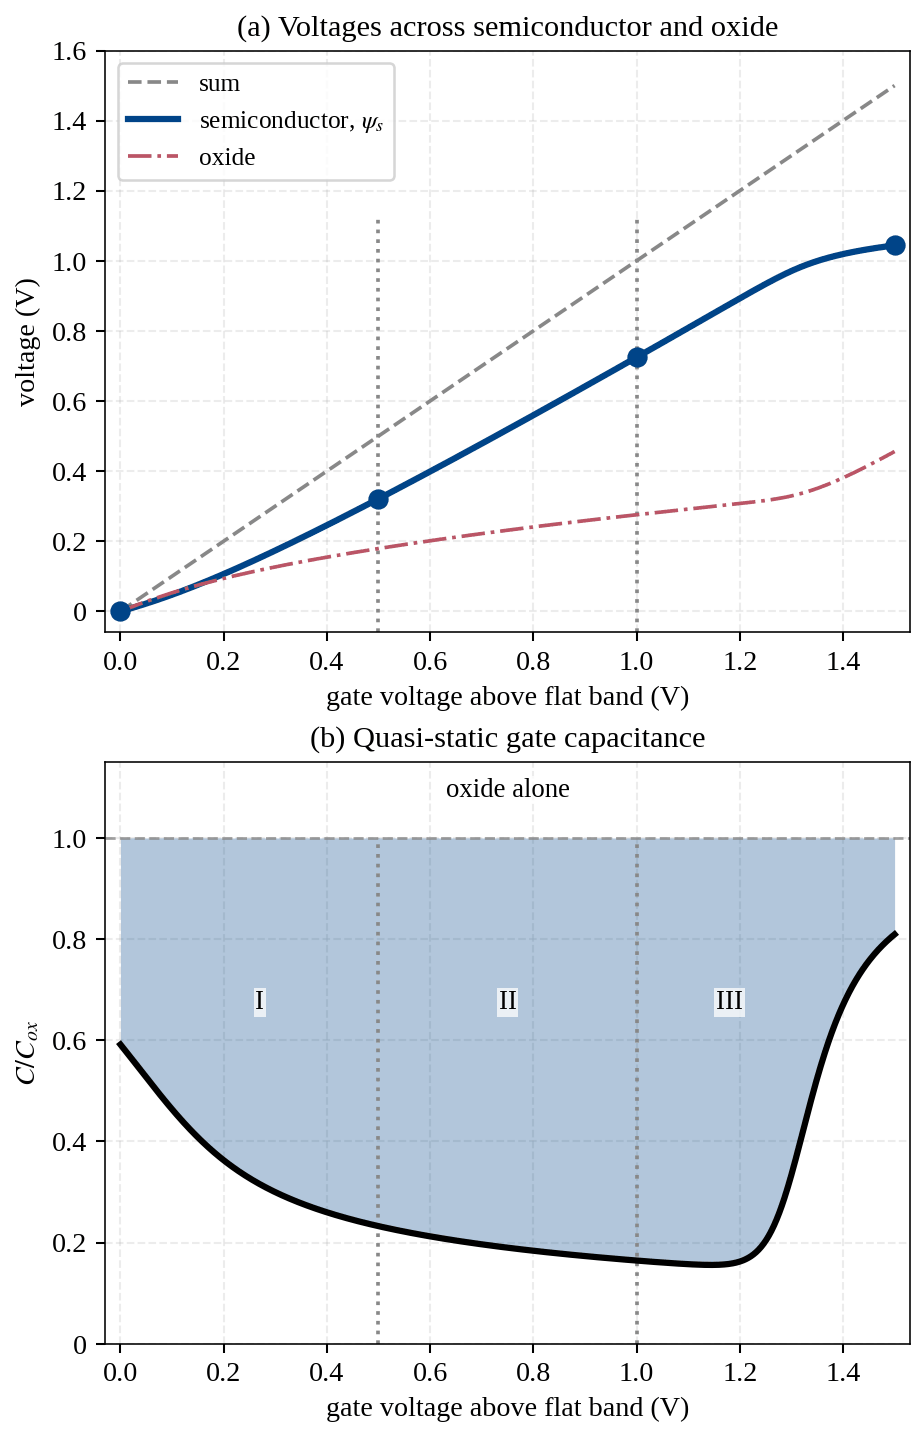

The **surface potential** $\psi_s$ of a metal–oxide–semiconductor capacitor is the voltage across its semiconductor. It lies inside the device, where no voltmeter probe reaches; photoelectron spectroscopy can detect its changes as energy shifts if the covering layers are thin enough. The gate capacitance $C$ is measured at the terminals, from the charge that flows when the gate voltage $V$ changes slowly.

The two are linked because oxide and semiconductor are in series. The oxide, of capacitance $C_{ox}$, takes the fraction $C/C_{ox}$ of each small voltage step, and the semiconductor takes the rest:

$$\Delta\psi_s=\int\left(1-\frac{C}{C_{ox}}\right)dV .$$

A shaded area in (b) is therefore a voltage rise in (a). The example is calculated for an idealised p-type semiconductor under a 2 nm oxide, without quantum confinement. Region II is 0.5 V wide and on average about 0.8 high, giving 0.4 V, the rise between the two middle dots.

Regions I and III look quite unlike each other, yet the dots that bound them in (a) show almost the same rise, about 0.32 V, so their areas are almost equal. The shaded band is taller in III than in I at first, but ends up shorter, when electrons gathering at the surface raise $C$ and the blue curve flattens.